# Convergence limit of alternating gas and surface solvers

**The result under comment.** Trichlorosilane reaches a silicon wafer through a gas film with mass-transfer coefficient $h$ and is consumed there at the first-order rate $k$. One solver treats the gas, another the surface, and they take turns. The gas solver receives the surface flux of the previous pass and returns a surface concentration; the surface solver turns this concentration into the next flux. With $Da=k/h$:

- the plain alternation converges from every starting value if and only if $Da<1$;
- with a relaxation factor $w$ it converges from every starting value if and only if $0<w<2/(1+Da)$;
- the choice $w=1/(1+Da)$ gives the smallest error factor, namely zero.

**Premises and signs.** The film is steady and isothermal and fills $0\le z\le\delta$, with the wafer at $z=0$. Trichlorosilane moves in it by diffusion with constant diffusivity $D$ and does not react in the gas. Its concentration at $z=\delta$ is fixed at $c_b>0$. The flux $J$ is counted positive toward the wafer, and $s$ denotes the concentration at $z=0$. The surface consumes $J=ks$ with constant $k>0$. Each solver solves its own problem completely in every pass, and rounding is left out. All quantities are uniform along the wafer until comment 8.

## 1. On “returns a surface concentration”

The gas solver is given a flux, so its boundary condition at the wafer fixes a gradient. Fick's law gives the flux in the $+z$ direction as $-D\,dc/dz$; the flux toward the wafer is therefore

$$J=D\,\frac{dc}{dz}.$$

Steady diffusion without gas reaction makes $J$ independent of $z$. Integration from the wafer to the film edge gives

$$c_b-s=\int_0^\delta\frac{J}{D}\,dz=\frac{J\delta}{D}=\frac{J}{h},\qquad h=\frac{D}{\delta}.$$

The whole gas solver thus reduces to the map $J\mapsto s=c_b-J/h$. The surface solver is the map $s\mapsto J=ks$. One pass is the two in succession:

$$s_{n+1}=c_b-\frac{k s_n}{h}=c_b-Da\,s_n .$$

## 2. On what the iteration is meant to find

The coupled problem requires both maps to hold at once, $ks=h(c_b-s)$. This linear equation has one solution for every $Da>0$:

$$s^*=\frac{c_b}{1+Da},\qquad J^*=ks^*=\frac{c_b}{1/h+1/k}.$$

The limit $Da=1$ does not appear here. The physical problem is solvable on both sides of it, and a divergence belongs to the route taken between the solvers.

## 3. On “if and only if $Da<1$”

Let $e_n=s_n-s^*$. The solution obeys $s^*=c_b-Da\,s^*$. Subtracting this from the pass of comment 1 removes $c_b$:

$$e_{n+1}=-Da\,e_n\quad\Rightarrow\quad e_n=(-Da)^n e_0 .$$

For $Da<1$ the error tends to zero from any start. For $Da=1$ it keeps its size and changes sign in each pass. For $Da>1$ it grows without bound unless $e_0=0$. These three cases prove both directions of the claim.

The minus sign has a direct reading. Too high a surface concentration produces too high a flux, and the gas solver answers with too strong a depletion.

The start $s_0=0$ shows the same limit as a radius of convergence. The passes then build the partial sums of a geometric series,

$$s_n=c_b\sum_{m=0}^{n-1}(-Da)^m ,$$

which converges for $Da<1$, with the sum $c_b/(1+Da)=s^*$.

## 4. On resetting negative concentrations to zero

For $Da>1$ and $e_0\neq0$ the error grows and alternates in sign, so some iterate falls below zero. Suppose the program replaces each negative value by zero:

$$s_{n+1}=\max(0,\;c_b-Da\,s_n).$$

From $s_n=0$ the next value is $c_b$. From $s_n=c_b$ the unclipped value is $c_b(1-Da)<0$, which is reset to zero. The iteration is now caught in the cycle $0,\,c_b,\,0,\,c_b,\dots$ Clipping bounds the iterates but does not make them converge, and the mean $c_b/2$ of the cycle differs from $s^*$ because $Da\neq1$.

## 5. On “with a relaxation factor $w$”

Relaxation mixes the old value with the value that a plain pass would give:

$$s_{n+1}=(1-w)\,s_n+w\,(c_b-Da\,s_n).$$

The solution $s^*$ satisfies this equation for every $w$, so relaxation does not shift the answer. Subtraction gives

$$e_{n+1}=g\,e_n,\qquad g=1-w(1+Da),$$

and hence

$$s_n=s^*+g^n(s_0-s^*).$$

Convergence from every start is equivalent to $-1<g<1$. The right inequality reads $w(1+Da)>0$, that is $w>0$. The left one reads $w(1+Da)<2$. Together:

$$0<w<\frac{2}{1+Da}.$$

The plain alternation is the case $w=1$. It lies inside this window when $2/(1+Da)>1$, which is $Da<1$, in agreement with comment 3.

The size $|g|$ has its minimum where $g=0$, at

$$w_{\rm opt}=\frac{1}{1+Da}.$$

The first pass then lands on $s^*$ from any start. This is no accident of the numbers: for a linear equation in one unknown, $w_{\rm opt}$ turns the relaxed pass into a Newton step. The residual $c_b-(1+Da)s$ has slope $-(1+Da)$, and division by the size of this slope is multiplication by $w_{\rm opt}$.

It makes no difference to the factor whether the concentration or the flux is relaxed. With the flux,

$$J_{n+1}=(1-w)J_n+w\,k\left(c_b-\frac{J_n}{h}\right),$$

and the coefficient of $J_n$ is again $1-w-w\,Da=g$.

## 6. On “take turns”, and on which quantity is passed

**Both solvers at the same time.** If the solvers run in parallel, each uses the other's previous output: $s_{n+1}=c_b-J_n/h$ and $J_{n+1}=ks_n$. The errors of the pair $(s,J)$ are multiplied by

$$M=\begin{pmatrix}0&-1/h\\ k&0\end{pmatrix},\qquad M^2=-Da\begin{pmatrix}1&0\\0&1\end{pmatrix}.$$

Two parallel passes reduce the error as much as one alternating pass. The limit $Da<1$ stays, and the number of passes doubles.

**The exchange reversed.** Now let the gas solver receive the concentration and return the flux $J_n=h(c_b-s_n)$, and let the surface solver find the concentration that consumes this flux, $s_{n+1}=J_n/k$. Then

$$s_{n+1}=\frac{c_b-s_n}{Da},\qquad e_{n+1}=-\frac{1}{Da}\,e_n .$$

This alternation converges for $Da>1$. The condition $Da<1$ therefore belongs to the direction of exchange stated at the top, in which the gas solver receives the flux.

## 7. On deciding that the iteration has converged

The change made by one pass is

$$s_{n+1}-s_n=(g-1)\,e_n=-w(1+Da)\,e_n .$$

At a given error the change is proportional to $w$, so a strongly relaxed iteration can show small changes far from the solution. The error itself follows from the change:

$$|e_n|=\frac{|s_{n+1}-s_n|}{w(1+Da)}.$$

To reduce the error to a fraction $\varepsilon<1$ of its initial size, $|g|^N\le\varepsilon$ is needed. For $0<|g|<1$ both logarithms are negative, so

$$N\ge\frac{\ln\varepsilon}{\ln|g|}.$$

## 8. On wafers that are not uniform

Let the error now vary along the wafer as $\cos qx$, with uniform $k$ and $\delta$ and with diffusion in both directions. The error of the gas concentration is $a(z)\cos qx$. It satisfies the steady diffusion equation and vanishes at the film edge, where the concentration is prescribed:

$$a''-q^2a=0,\quad a(\delta)=0\quad\Rightarrow\quad a=A\sinh q(\delta-z).$$

The error of the surface concentration is $a(0)=A\sinh q\delta$. The error of the flux toward the wafer is $D\,a'(0)=-DqA\cosh q\delta$. Their ratio replaces $-1/h$:

$$\frac{a(0)}{D\,a'(0)}=-\frac{\tanh q\delta}{Dq},\qquad Da_q=\frac{k\tanh q\delta}{Dq}=Da\,\frac{\tanh q\delta}{q\delta}.$$

With $y=q\delta$,

$$\frac{d}{dy}\frac{\tanh y}{y}=\frac{2y-\sinh 2y}{2y^2\cosh^2y}<0 ,$$

since $\sinh 2y>2y$ for $y>0$. Hence $Da_q$ falls from $Da$ at $q\to0$ toward zero at large $q$. The uniform error has the largest $Da_q$ and sets the limit, so the window $0<w<2/(1+Da)$ also holds for a finite sum of such modes that includes the uniform one.

The best $w$ does change. If arbitrarily large $q$ are admitted, $Da_q$ covers the range from 0 to $Da$. The size of $1-w(1+Da_q)$ is a convex function of $Da_q$, so its upper bound lies at an end of the range:

$$\rho(w)=\max\left(|1-w|,\;|1-w(1+Da)|\right).$$

Equating $1-w$ with $w(1+Da)-1$ gives

$$w_{\rm all}=\frac{2}{2+Da},\qquad \rho(w_{\rm all})=\frac{Da}{2+Da}.$$

A smaller $w$ raises the first entry and a larger $w$ raises the second, so this is the minimum. The single-mode choice $w_{\rm opt}$ removes the uniform error in one pass, but its bound over all modes is $1-w_{\rm opt}=Da/(1+Da)$, which is larger.

## 9. On “first-order”

Let the consumption be $J=r(s)$ with a continuously differentiable $r$ and a solution $s^*$ of $r(s^*)=h(c_b-s^*)$. The relaxed pass is $s_{n+1}=F(s_n)$ with

$$F(s)=(1-w)s+w\left(c_b-\frac{r(s)}{h}\right),\qquad F'(s^*)=1-w\left(1+\frac{r'(s^*)}{h}\right).$$

By the mean value theorem $e_{n+1}=F'(\xi)\,e_n$ with $\xi$ between $s_n$ and $s^*$. If $|F'(s^*)|<1$, continuity provides an interval centred on $s^*$ in which $|F'|$ stays below a number smaller than 1, and every start in it converges. As $s_n\to s^*$, the error factor $F'(\xi)$ tends to $F'(s^*)$, which is $g$ of comment 5 with $Da$ replaced by the local Damköhler number $r'(s^*)/h$.

The slope of the rate enters this limiting factor, not the ratio of rate to concentration. For a surface that saturates as $r=ks/(1+Ks)$ with $K>0$,

$$\frac{r'(s^*)}{h}=\frac{k/h}{(1+Ks^*)^2},\qquad \frac{r(s^*)}{h s^*}=\frac{k/h}{1+Ks^*}.$$

Using the ratio would overstate the local Damköhler number by the factor $1+Ks^*$.

## 10. Numerical illustration: a model of silicon epitaxy from trichlorosilane

The film is at 1100 °C (1373 K) and 1 atm, with a trichlorosilane mole fraction of 1 % at its outer edge. The ideal-gas law gives $c_b=x_{\rm TCS}P/(RT)$ = 0.0887 mol/m³.

The transport and rate parameters are assumed: $D$ = 5 cm²/s, $\delta$ = 1 cm and $k$ = 20 cm/s. They give $h=D/\delta$ = 5 cm/s and $Da$ = 4. The results below are those of this model.

Since $Da>1$, the plain alternation diverges. The relaxed one converges for $w$ below $2/(1+Da)$ = 0.400, and the optimum for the uniform error is $w_{\rm opt}$ = 0.200. Starting from $s_0=c_b$, the formula of comment 5 gives these values of $s_n/c_b$:

| Pass $n$ | $w$ = 1 | $w$ = 0.5 | $w$ = 0.3 | $w$ = 0.200 |
|---|---|---|---|---|
| 0 | 1.00 | 1.00 | 1.00 | 1.00 |
| 1 | -3.00 | -1.00 | -0.20 | 0.20 |
| 2 | 13.00 | 2.00 | 0.40 | 0.20 |
| 3 | -51.00 | -2.50 | 0.10 | 0.20 |

The first two columns diverge and the last two converge. In the column $w$ = 0.3 the first pass gives a negative concentration although the iteration converges: from this start $s_1/c_b=1-w\,Da$, which is negative for $w>1/Da$. Its error factor is $g$ = −0.500, and 10 passes bring the error to at most 0.001 of its initial size.

If errors of all lateral wavelengths are present, comment 8 gives $w_{\rm all}$ = 0.333 with a worst factor of 0.667 per pass, against 0.800 for $w_{\rm opt}$.

The uniform error falls faster with $w$ than the error in the short-wavelength limit $q\to\infty$, but only up to $w_{\rm opt}$, as the plot of both error factors at $Da$ = 4 shows. The uniform factor vanishes at $w_{\rm opt}$ = 0.200, then rises again and passes 1 at $w$ = 0.400. The curves cross at $w_{\rm all}$ = 0.333, where the larger of the two factors is smallest.

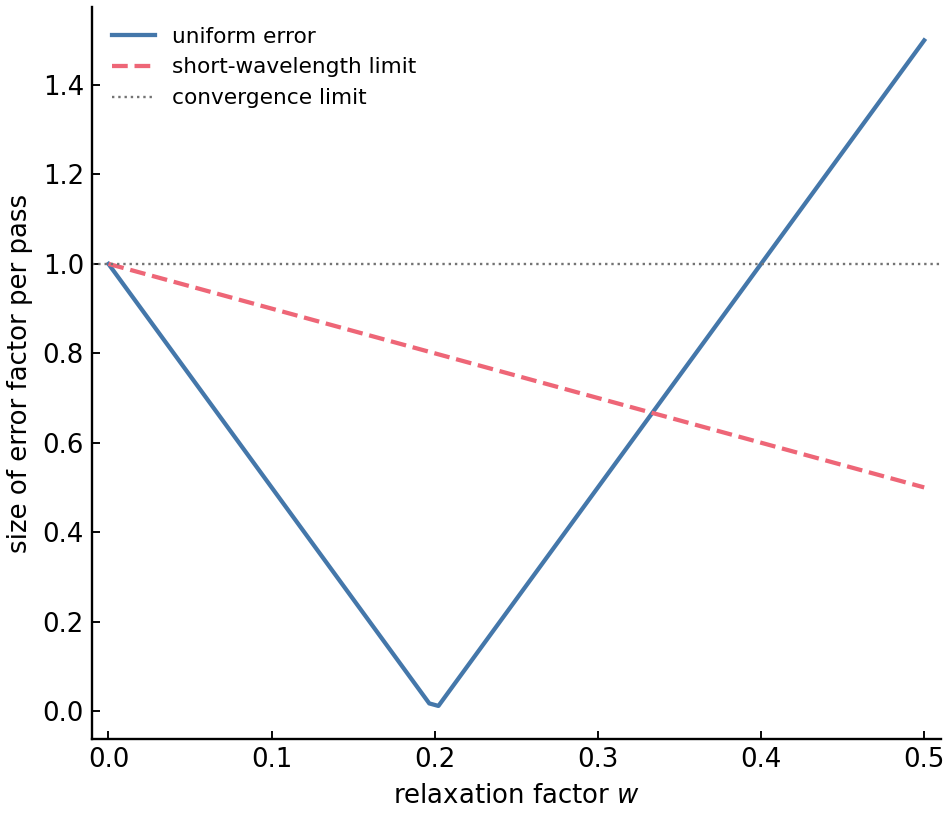

The converged surface concentration is $s^*$ = 0.0177 mol/m³, and the trichlorosilane flux consumed by the wafer is $J^*=ks^*$ = 0.00355 mol/(m² s).